# Reading off the contact motion that silences a vibration

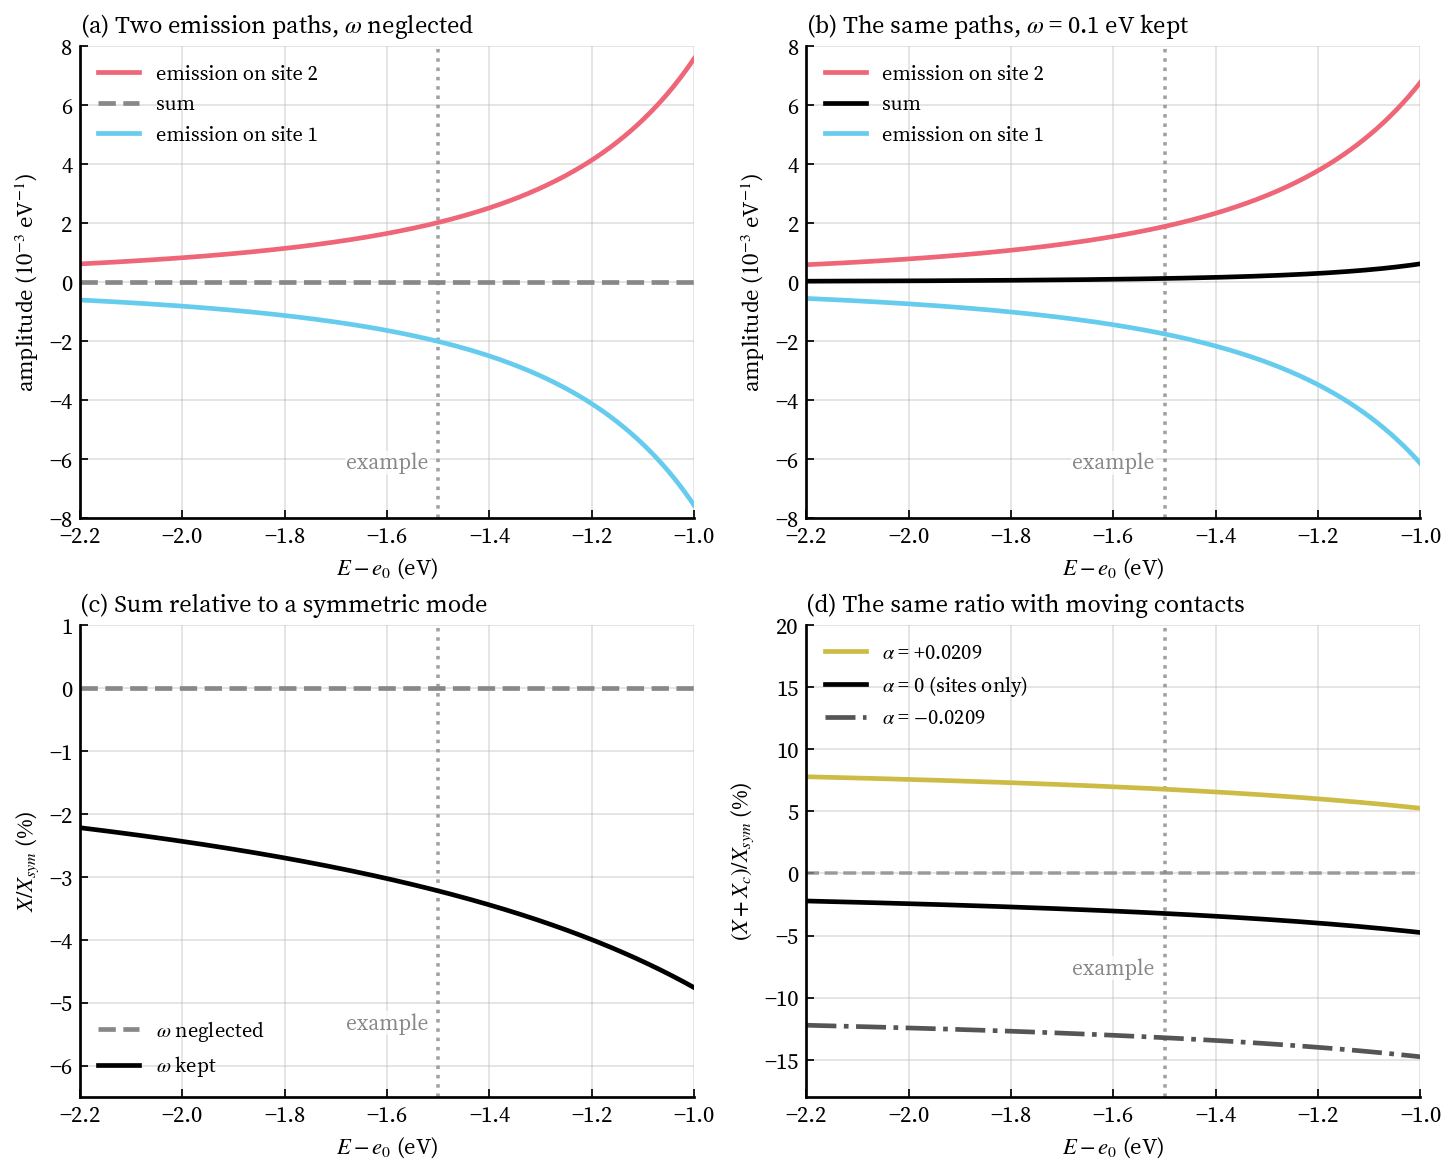

You can get a number by asking: how much must the contacts move for this vibration to give no signal? Stay on the dotted line and take one panel at a time.

The model is an electron tunnelling across two equal sites and leaving one quantum of vibration, of energy $\omega$, behind. The vibration raises one site's energy while lowering the other's.

**(a) Add first, square later.** The quantum can be emitted on either site, but the final state is the same. So you add the amplitudes, and only then square to get a probability. The red and blue curves are mirror images, and nothing is left.

**(b) Pay for the quantum.** An electron that emits on site 1 crosses with less energy than one that emits on site 2. The mirror is now slightly off, and the black curve is what survives.

**(c) Give it a scale.** Divide by $X_{sym}$, the amplitude if both sites moved up and down together. Read the black curve at the dotted line and call its size $r$ percent. The minus sign matters next.

**(d) Let the contacts move.** Here $\alpha$ is the fractional change in the left contact's coupling per unit of vibrational displacement; the right contact changes oppositely. Going from $\alpha=0$ to $+0.0209$ lifts the curve by 10 percentage points, at every energy drawn. This lift is proportional to $\alpha$, so to reach zero you need

$$\alpha = 0.0209\times\frac{r}{10}.$$

You should get about 0.007, a third of the value used for the yellow curve.

Now slide to the right edge of (c). The black curve is lower there, so the same $\alpha$ no longer lifts it to zero: the silence belongs to one electron energy.

**The decision:** don't take a missing one-quantum signal as proof that the vibration leaves the sites alone. Here it affects both sites and both contacts, and the amplitudes cancel. That holds to first order in the coupling; emission of two quanta can remain.